One-dimensional random-dopant threshold fluctuation for uniform doping

Premises and conventions

An n-channel MOSFET has gate length L, gate width W and a p-type body of mean acceptor density N. The depth x is measured from the oxide interface into the body. The symbol q > 0 is the elementary charge, ε_s and ε_ox are the permittivities of semiconductor and oxide, t_ox is the oxide thickness, and C_ox = ε_ox/t_ox is the oxide capacitance per unit area. Source and body are grounded. The derivation uses the following premises.

1. Electrostatics is one-dimensional. The charge at each depth is averaged over the gate area LW, and the charge of the source and drain junctions is left out.
2. The acceptors are fully ionised. The body is depleted of carriers from x = 0 to a sharp edge x = w and neutral beyond it, and the inversion charge at threshold is left out.
3. The gate is an equipotential, the oxide and its interfaces carry no fixed charge, and the flat-band voltage V_FB is the same for all devices.
4. Threshold is the gate voltage V_T at which the surface potential, relative to the neutral body, equals 2φ_B. Here φ_B is the bulk potential belonging to the mean density N, so this criterion is the same for all devices.
5. The numbers of acceptors in disjoint volumes are independent Poisson variables, with mean N times the volume.
6. The threshold shift is taken to first order in the deviation of the doping from its mean.

Step 1: Threshold voltage for an arbitrary depth profile

Let N_A(x) be the acceptor density after averaging over the gate area. In the depletion layer the charge density is −qN_A, so Gauss's law for the field E along +x reads

dE/dx = −qN_A(x)/ε_s, with E(w) = 0.

Integration from x to w gives

E(x) = (q/ε_s) ∫_x^w N_A(x′) dx′.

The surface potential is the integral of E from 0 to w. Interchanging the order of integration, each x′ is counted for all x between 0 and x′, which supplies a factor x′:

ψ_s = (q/ε_s) ∫_0^w x N_A(x) dx.  (1)

The magnitude of the depletion charge per unit area is

Q = q ∫_0^w N_A(x) dx = ε_s E(0).  (2)

The normal displacement is continuous at the charge-free interface, so the oxide field is Q/ε_ox and the oxide voltage is Q t_ox/ε_ox = Q/C_ox. At threshold, therefore,

V_T = V_FB + 2φ_B + Q/C_ox,  (3)

where w in equation (2) is fixed by setting ψ_s = 2φ_B in equation (1). Since V_FB and φ_B do not vary between devices, V_T varies through Q alone.

Step 2: Response to a small change of the profile

Write N_A(x) = N + λg(x), where g is bounded and λ is a dimensionless bookkeeping parameter. The depletion edge becomes w = W_d + λw₁ + O(λ²). The threshold condition is

∫_0^w x [N + λg(x)] dx = 2ε_sφ_B/q.

At order λ⁰ this gives NW_d²/2 = 2ε_sφ_B/q, or

W_d = √(4ε_sφ_B/(qN)).  (4)

At order λ¹ there are two contributions. Moving the edge adds NW_d w₁, and the changed doping adds the integral of xg up to W_d. The integral of λxg over the displaced strip between W_d and w is of order λ², because both λg and the strip width are of order λ. The right-hand side is fixed, hence

NW_d w₁ + ∫_0^{W_d} x g(x) dx = 0,

w₁ = −(1/(NW_d)) ∫_0^{W_d} x g(x) dx.

The first-order change of the charge in equation (2) follows in the same way:

Q₁ = q [Nw₁ + ∫_0^{W_d} g(x) dx] = q ∫_0^{W_d} (1 − x/W_d) g(x) dx.

Setting λ = 1 and keeping the first order, as premise 6 states, gives

δV_T = (q/C_ox) ∫_0^{W_d} (1 − x/W_d) g(x) dx.  (5)

Added acceptors raise V_T. Their weight is 1 at the interface and falls linearly to 0 at the depletion edge, because extra charge at depth x pulls the edge inward and so removes a fraction x/W_d of itself from the depletion charge.

Step 3: Poisson statistics

Divide the depletion layer into m slabs of thickness W_d/m, numbered j = 1, …, m from the interface. Slab j contains K_j acceptors. By premise 5 the K_j are independent, and each has mean and variance

μ = N L W W_d/m.

Spread the acceptors of each slab uniformly through it. The deviation of the density in slab j is then

g_j = (K_j − μ) m/(L W W_d).

The average of the weight 1 − x/W_d over slab j is its value at the slab's midpoint,

a_j = 1 − (j − 1/2)/m.

Each slab contributes g_j a_j W_d/m to the integral in equation (5), so

δV_T = (q/(C_ox L W)) Σ_j a_j (K_j − μ).

The mean of δV_T is zero. For independent terms the variances add:

Var(V_T) = (q/(C_ox L W))² μ Σ_j a_j² = (q² N W_d/(C_ox² L W)) · (1/m) Σ_j a_j².

The sum follows from the standard sums of j and j²:

(1/m) Σ_j a_j² = 1/3 − 1/(12m²).  (6)

As m → ∞ each acceptor is assigned its own depth, and the right-hand side of equation (6) tends to 1/3, the integral of (1 − v)² over v = x/W_d from 0 to 1. The standard deviation is therefore

σ_VT = (q/C_ox) √(N W_d/(3 L W)).  (7)

The case m = 1 keeps the fluctuation of the total number but discards the fluctuation of the depths. It replaces 1/3 by 1/4 and thus lowers the standard deviation by the factor √3/2.

Step 4: Explicit form and scaling

Equation (4) gives NW_d = √(4ε_sφ_B N/q). Its square root is (4ε_sφ_B N/q)^(1/4), and multiplication by q = (q⁴)^(1/4) turns the bracket into 4q³ε_sφ_B N. With 1/C_ox = t_ox/ε_ox, equation (7) becomes

σ_VT = (4q³ε_sφ_B N)^(1/4) t_ox/(√3 ε_ox √(L W)).  (8)

At fixed φ_B and fixed permittivities,

σ_VT ∝ t_ox N^(1/4)/√(L W).

The bulk potential itself depends on the doping. For Boltzmann statistics φ_B = (kT/q) ln(N/n_i), where k is Boltzmann's constant, T the temperature and n_i the intrinsic carrier density. At fixed T and n_i this gives d ln φ_B/d ln N = kT/(qφ_B), and equation (8) yields the local exponent

d ln σ_VT/d ln N = (1/4) [1 + kT/(qφ_B)].  (9)

For φ_B > 0 it exceeds 1/4.

For two devices of the same design with independent dopant configurations, the variance of the threshold difference is 2σ_VT². Its standard deviation can be written A/√(L W), with the area-independent mismatch coefficient

A = √2 σ_VT √(L W).  (10)

Numerical illustration

Consider a silicon nMOSFET at 300 K with N = 5 × 10¹⁷ cm⁻³, t_ox = 4 nm and L = W = 0.18 µm. The static dielectric constant of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The model further uses an assumed relative oxide permittivity of 3.9 and an assumed bulk potential φ_B = 0.45 V. The results below belong to this model device.

Equation (4) gives a depletion depth W_d = 48.2 nm. The mean number of acceptors under the gate within this depth is N L W W_d = 782. The oxide capacitance per unit area is C_ox = 0.00863 F/m², so one additional acceptor at the interface shifts the threshold by q/(C_ox L W) = 0.573 mV.

Equation (7) is this shift multiplied by the square root of one third of the mean number:

σ_VT = 0.573 mV × √(782/3) = 9.25 mV.

The mismatch coefficient from equation (10) is A = 2.35 mV µm, and the local doping exponent from equation (9) is 0.264.

Step 4 gives the scaling plotted here: σ_VT against gate length for square gates, L = W, with φ_B held at 0.45 V and the permittivities as above, for the model device's N and t_ox and with each of these halved in turn. The fluctuation grows as 1/L when the gate shrinks. At every gate length, halving t_ox halves σ_VT, whereas halving N lowers it by only 16%.

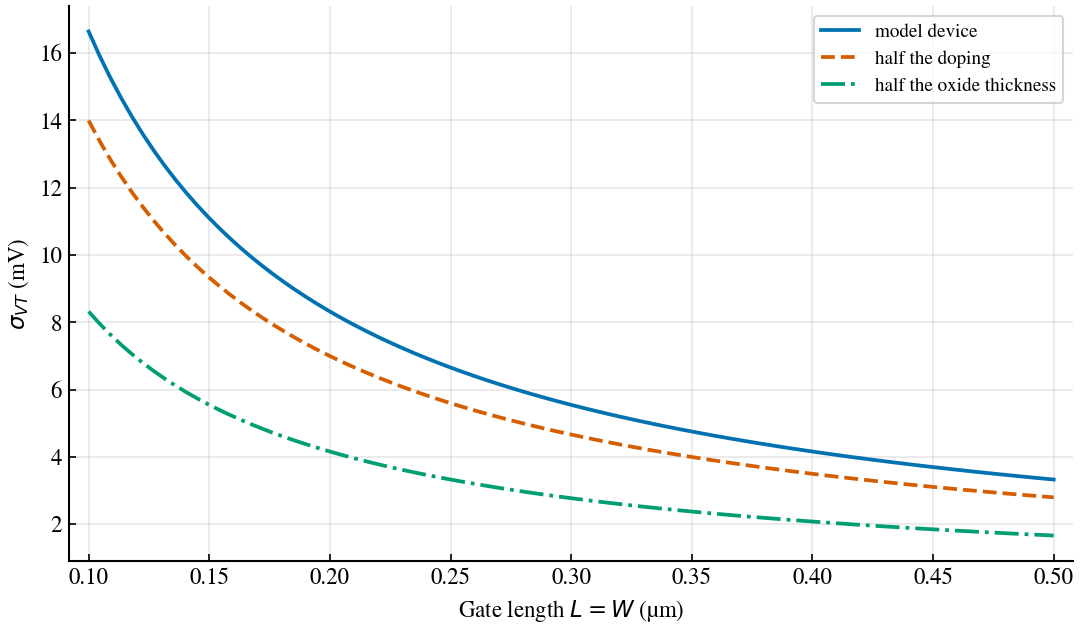

